\section*{How the minimum operating voltage of an SRAM array responds to change}

\subsection*{The question}

A cache holds 32 kB, with $1\,\mathrm{kB}=2^{10}$ bytes of 8 bits and one cell per bit, so it has $N=262144$ cells. Cell $i$ works when the supply $V$ is at least its own minimum voltage $X_i$. In the model treated here the $X_i$ are independent and Gaussian, tails included, with standard deviation (spread) $s=40$ mV and an assumed mean $m=500$ mV. All results below belong to this model, except that Change 6 relaxes the independence.

The array works when every cell works, so its minimum operating voltage is $V_{\min}=\max_i X_i$. The yield $Y(V)$ is the probability that $V_{\min}\le V$. We write $V_Y$ for the supply that gives yield $Y$; the median of $V_{\min}$ is $V_{1/2}$.

In which direction, and by how much, does the array voltage move when one of the following changes is made and everything else is held?
\begin{enumerate}
\item The cell mean falls by 20 mV.
\item The cell spread rises to 44 mV.
\item The capacity is multiplied by 2 or by 32.
\item The yield target rises from one half to 99\%.
\item One or four failing cells can be repaired.
\item Part of the cell variance is shared by all cells of an array.
\end{enumerate}

\subsection*{The law behind the answers}

Let $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ be the standard normal density, $\Phi$ its distribution function and $Q(z)=\Phi(-z)$ its upper tail. With $z=(V-m)/s$, a cell fails with probability $Q(z)$, and the mean number of failing cells is $\lambda=NQ(z)$. Independence gives
\begin{equation}
Y(V)=\left[1-Q(z)\right]^N=\left(1-\frac{\lambda}{N}\right)^N .
\label{eq:finite}
\end{equation}
We call this the finite-$N$ law and solve it numerically to check each prediction.

To obtain a law that can be reasoned with, define $b$ as the number of spreads above the mean at which one cell fails on average:
\begin{equation}
N\,\Phi(-b)=1 .
\label{eq:b}
\end{equation}
The tail near $b$ is described by the Mills ratio $M=Q/\varphi$. Shifting the integration variable in $Q$ by $z$ gives
\begin{equation}
M(z)=\int_0^\infty e^{-zt-t^2/2}\,dt ,\qquad
\frac1z-\frac1{z^3}<M(z)<\frac1z \quad (z>0).
\label{eq:mills}
\end{equation}
The bounds follow from $1-t^2/2<e^{-t^2/2}<1$, and the integral shows that $M$ decreases with $z$. Now put $z=b+y/b$. Since $N=1/Q(b)$,
\begin{equation}
\lambda=\frac{Q(b+y/b)}{Q(b)}
=e^{-y}\;e^{-y^2/(2b^2)}\;\frac{M(b+y/b)}{M(b)} .
\label{eq:lambda}
\end{equation}
As $N\to\infty$, $b\to\infty$, and at fixed $y$ the last two factors tend to one. Hence $\lambda\to e^{-y}$, and Eq.~\eqref{eq:finite} tends to $e^{-\lambda}$. This is the Gumbel law, with location $u$ and scale $a$:
\begin{equation}
Y(V)\simeq\exp\!\left[-e^{-(V-u)/a}\right],\qquad
u=m+bs,\qquad a=\frac{s}{b}.
\label{eq:gumbel}
\end{equation}
Its premises are independent Gaussian cells, large $N$ and fixed $y=(V-u)/a$. Solving for the supply gives
\begin{equation}
V_Y\simeq m+s\left(b+\frac{y_Y}{b}\right),\qquad y_Y=-\ln(-\ln Y).
\label{eq:quantile}
\end{equation}
At the median, $\lambda=\ln 2$ and $y_{1/2}=c=-\ln\ln 2=0.367$.

Two rules for reasoning follow. First, the worst cell lies about $b$ spreads above the mean. Second, near that voltage each increase of the supply by $a$ divides the mean number of failing cells by $e$.

For the cache, $b=4.475$, $u=679.0$ mV and $a=8.94$ mV. The Gumbel median is 682.3 mV, and the finite-$N$ median is 682.1 mV. These are the baselines.

A shift of the median also changes the yield at a fixed supply. If the median moves by $\Delta V$ and the scale becomes $a'$, the old median lies at $y=c-\Delta V/a'$, so the yield there is
\begin{equation}
Y_{\mathrm{old}}\simeq 2^{-\exp(\Delta V/a')} .
\label{eq:old}
\end{equation}
For the finite-$N$ check of this yield we hold the supply at the finite-$N$ baseline median.

\subsection*{Change 1: a lower cell mean}

\emph{Reasoning.} Every $X_i$ falls by the same amount, so their maximum falls by that amount too. The distribution slides down without changing shape. The shift equals 2.2 scale lengths, so at a fixed supply the mean number of failing cells should fall by a factor of about 9.

\emph{Calculation.} Equation~\eqref{eq:b} does not contain $m$, so Eq.~\eqref{eq:quantile} gives $\partial V_Y/\partial m=1$, as does the finite-$N$ law. The median moves by $-20.0$ mV. With $a'=a$, Eq.~\eqref{eq:old} raises the yield at the old median from one half to 92.9\%. The finite-$N$ law gives 94.5\%.

\subsection*{Change 2: a larger cell spread}

\emph{Reasoning.} The worst cell stays about $b$ spreads above the mean, so each added millivolt of spread costs about $b$ millivolts of supply. For $\Delta s=4$ mV we expect a rise near $b\,\Delta s=17.9$ mV. The scale $s/b$ grows in proportion to $s$, so the arrays also differ more from one another.

\emph{Calculation.} Since $b$ does not depend on $s$,
\begin{equation}
\Delta V_{1/2}\simeq\left(b+\frac{c}{b}\right)\Delta s=18.23\ \mathrm{mV}.
\label{eq:spread}
\end{equation}
The finite-$N$ law gives 18.21 mV. The new scale is $a'=9.83$ mV, and by Eq.~\eqref{eq:old} the yield at the old median drops to 1.2\% (finite $N$: 1.0\%). To keep the median in place, the cell mean has to fall by 4.56 mV for each millivolt of added spread.

\subsection*{Change 3: a larger capacity}

\emph{Reasoning.} At a fixed supply, $k$ times as many cells give $k$ times as many failures on average. By the second rule, restoring $\lambda=\ln2$ takes an extra supply of $a\ln k$. We expect a rise of 6.2 mV for $k=2$ and 31.0 mV for $k=32$. Because $b$ grows with $N$, the scale shrinks: the distribution moves up and narrows.

\emph{Calculation.} Differentiating $\ln N+\ln Q(b)=0$ with $d\ln Q/dz=-1/M(z)$ gives $db/d\ln N=M(b)$. The Gumbel median therefore has the slope
\begin{equation}
\frac{dV_{1/2}}{d\ln N}=s\,M(b)\left(1-\frac{c}{b^2}\right)
=\frac{s}{b}\left[1+O(b^{-2})\right],
\label{eq:slope}
\end{equation}
where the last step uses Eq.~\eqref{eq:mills}. To leading order the median grows by $s/b$ per unit of $\ln N$. For the cache the middle expression is 8.39 mV, against $s/b=8.94$ mV.

For a finite step we solve Eq.~\eqref{eq:b} again with $kN$ cells and use Eq.~\eqref{eq:quantile}. At 64 kB, $b=4.621$ and the median rises by 5.7 mV. At 1024 kB, $b=5.167$, the median rises by 27.2 mV and the scale falls to 7.74 mV. The finite-$N$ rises are 5.7 mV and 27.3 mV.

The estimate $a\ln k$ is too high in both cases, and the sign of this error can be proved. Let $z_1$ and $z_2$ be the finite-$N$ medians, in spreads above the mean, for $N$ and $kN$ cells with $k>1$. With $w=2^{-1/(kN)}$, Eq.~\eqref{eq:finite} gives $Q(z_1)/Q(z_2)=(1-w^k)/(1-w)<k$. Since $1/M(z)>z$,
\begin{equation}
\ln k>\int_{z_1}^{z_2}\frac{dz}{M(z)}>\frac{z_2^2-z_1^2}{2}.
\end{equation}
Here $z_1=4.553$ exceeds the baseline $b$, so
\begin{equation}
\Delta V_{1/2}<s\left(\sqrt{z_1^2+2\ln k}-z_1\right)<\frac{s}{z_1}\ln k<a\ln k .
\label{eq:bound}
\end{equation}
For $k=32$ the first bound is 28.3 mV.

\subsection*{Change 4: a higher yield target}

\emph{Reasoning.} For $Y$ near one, $Y\simeq e^{-\lambda}$ requires $\lambda\simeq1-Y$. Going from the median to 99\% thus means dividing $\lambda$ by about $\ln2/(1-Y)=69$. The supply must rise by $a$ times the logarithm of this factor, or 37.9 mV.

\emph{Calculation.} Equation~\eqref{eq:quantile}, with $y_Y=4.60$, gives
\begin{equation}
V_Y-V_{1/2}\simeq a\,(y_Y-c)=a\ln k_Y,\qquad k_Y=\frac{\ln2}{-\ln Y},
\label{eq:target}
\end{equation}
which is 37.8 mV. The finite-$N$ law gives 32.9 mV, for a required supply of 715.0 mV.

Equation~\eqref{eq:lambda} explains the difference. For $y>0$ both factors dropped in the Gumbel limit are below one; at this target they are 0.59 and 0.82. The limit therefore overcounts the failing cells and asks for more supply than the model needs.

The target can also be read as a change of capacity. Because $Y^{k_Y}=1/2$, Eq.~\eqref{eq:finite} makes $V_Y$ for $N$ cells equal to the median for $k_YN$ cells, with $k_Y=69.0$. Equation~\eqref{eq:bound} then applies and limits the rise to less than 34.0 mV.

\subsection*{Change 5: repair of failing cells}

Assume that up to $r$ failing cells, wherever they lie, can be replaced by fault-free spares. The array voltage is then the $(r+1)$th largest of the $X_i$.

\emph{Reasoning.} An array with $r$ failures passes and one with $r+1$ does not. Half of the arrays should pass when the mean count is near $r+\tfrac12$, in place of $\ln2$. Allowing more failures lowers the supply, by about $a\ln[(r+\tfrac12)/\ln2]$. We expect shifts of $-6.9$ mV for $r=1$ and $-16.7$ mV for $r=4$.

\emph{Calculation.} The number of failing cells is binomial. In the limit that gave Eq.~\eqref{eq:gumbel} it becomes Poisson with mean $\lambda=e^{-y}$:
\begin{equation}
Y_r=\sum_{j=0}^{r}\binom{N}{j}Q^j(1-Q)^{N-j}
\;\longrightarrow\;e^{-\lambda}\sum_{j=0}^{r}\frac{\lambda^j}{j!}.
\label{eq:repair}
\end{equation}
Let $\lambda_r$ be the mean count at which the Poisson sum, with its prefactor, equals one half. Since $V=u-a\ln\lambda$ in this limit,
\begin{equation}
\Delta V_{1/2}\simeq-a\ln\frac{\lambda_r}{\ln2}.
\label{eq:gain}
\end{equation}
The roots are $\lambda_1=1.68$ and $\lambda_4=4.67$, giving shifts of $-7.9$ mV and $-17.1$ mV. The binomial sum with the Gaussian tail gives $-7.6$ mV and $-16.8$ mV. Four spares save less than four times what one spare saves. Because $\lambda$ is proportional to $N$ at a fixed supply, four spares offset a growth in capacity by the factor $\lambda_4/\ln2=6.7$.

\subsection*{Change 6: variation shared by all cells}

Let an assumed fraction $\rho=0.25$ of the variance be common to all cells of an array:
\begin{equation}
X_i=m+s\left(\sqrt{\rho}\,G+\sqrt{1-\rho}\,Z_i\right).
\end{equation}
Here $G$ and the $Z_i$ are independent standard normal variables, and $G$ is drawn once per array. Each cell still has mean $m$ and spread $s$.

\emph{Reasoning.} Taking the maximum multiplies the independent spread by about $b$, and that spread has shrunk to $s\sqrt{1-\rho}$. The shared part averages to zero over arrays. The mean of $V_{\min}$ should therefore fall, with a shift near $bs(\sqrt{1-\rho}-1)=-24.0$ mV. The scatter between arrays should rise, because the shared spread $s\sqrt\rho=20.0$ mV passes to $V_{\min}$ without being divided by $b$.

\emph{Calculation.} The term in $G$ comes out of the maximum, and the Gumbel law applies to what remains: $\max_i Z_i\simeq b+y/b$. A variable $y$ with distribution function $\exp(-e^{-y})$ has mean $\gamma=0.577$, Euler's constant, and variance $\pi^2/6$. Variances of independent terms add, so the mean and standard deviation of $V_{\min}$ are
\begin{equation}
\langle V_{\min}\rangle\simeq m+s\sqrt{1-\rho}\left(b+\frac{\gamma}{b}\right),\qquad
\sigma\simeq s\sqrt{\rho+(1-\rho)\frac{\pi^2}{6b^2}} .
\label{eq:shared}
\end{equation}
Relative to $\rho=0$, the mean moves by $-24.7$ mV, while $\sigma$ grows from 11.5 mV to 22.3 mV. Taking the moments of $\max_i Z_i$ from Eq.~\eqref{eq:finite} instead gives a shift of $-24.6$ mV and a growth from 10.4 mV to 21.9 mV. Two populations with the same single-cell distribution can thus differ in both the mean and the scatter of their array voltage.

\subsection*{The answers together}

The table lists the shifts in mV. They refer to the median, except for the yield target (the required supply) and the shared variance (the mean).

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & Reasoning & Large-$N$ law & Finite $N$\\
\hline
Mean lower by 20 mV & $-20.0$ & $-20.0$ & $-20.0$\\
Spread raised to 44 mV & $+17.9$ & $+18.2$ & $+18.2$\\
Capacity times 2 & $+6.2$ & $+5.7$ & $+5.7$\\
Capacity times 32 & $+31.0$ & $+27.2$ & $+27.3$\\
Yield target 99\% & $+37.9$ & $+37.8$ & $+32.9$\\
One spare cell & $-6.9$ & $-7.9$ & $-7.6$\\
Four spare cells & $-16.7$ & $-17.1$ & $-16.8$\\
Shared fraction 0.25 & $-24.0$ & $-24.7$ & $-24.6$\\
\hline
\end{tabular}
\end{center}

To leading order, the cell mean enters the array voltage with weight one and the independent spread with weight $b$. Capacity, yield target and repair each change the allowed failure probability per cell, dividing it by some factor. To leading order in $1/b$, with that factor held fixed, each shifts the supply by $s/b$ times the logarithm of the factor.

The plot below shows the finite-$N$ yield against the supply for the baseline cache (32 kB, $m=500$ mV, $s=40$ mV) and for four changes, each made alone; the displacements along the line $Y=1/2$ are the corresponding entries in the last column of the table. Lowering the mean by 20 mV slides the curve to the left without changing its shape, while raising the spread to 44 mV moves it to the right and flattens it. Multiplying the capacity by 32 moves the curve to the right and steepens it slightly, and four spare cells move it to the left and steepen it more.

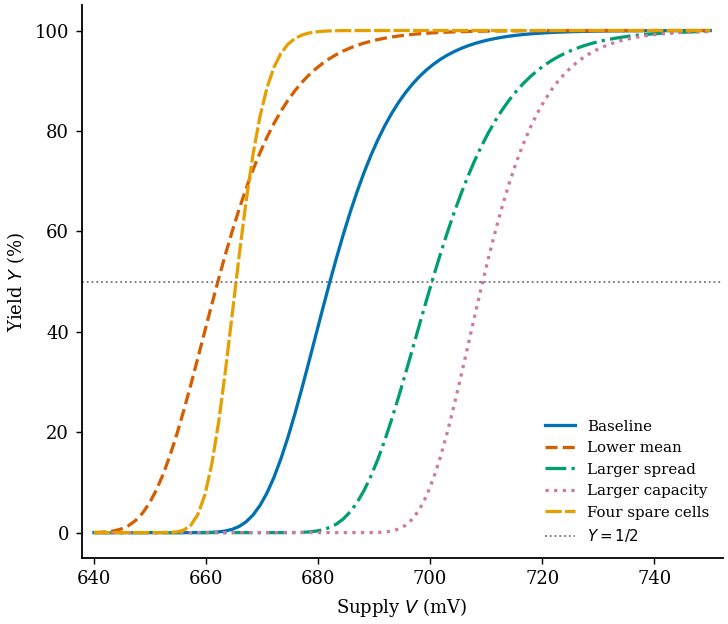

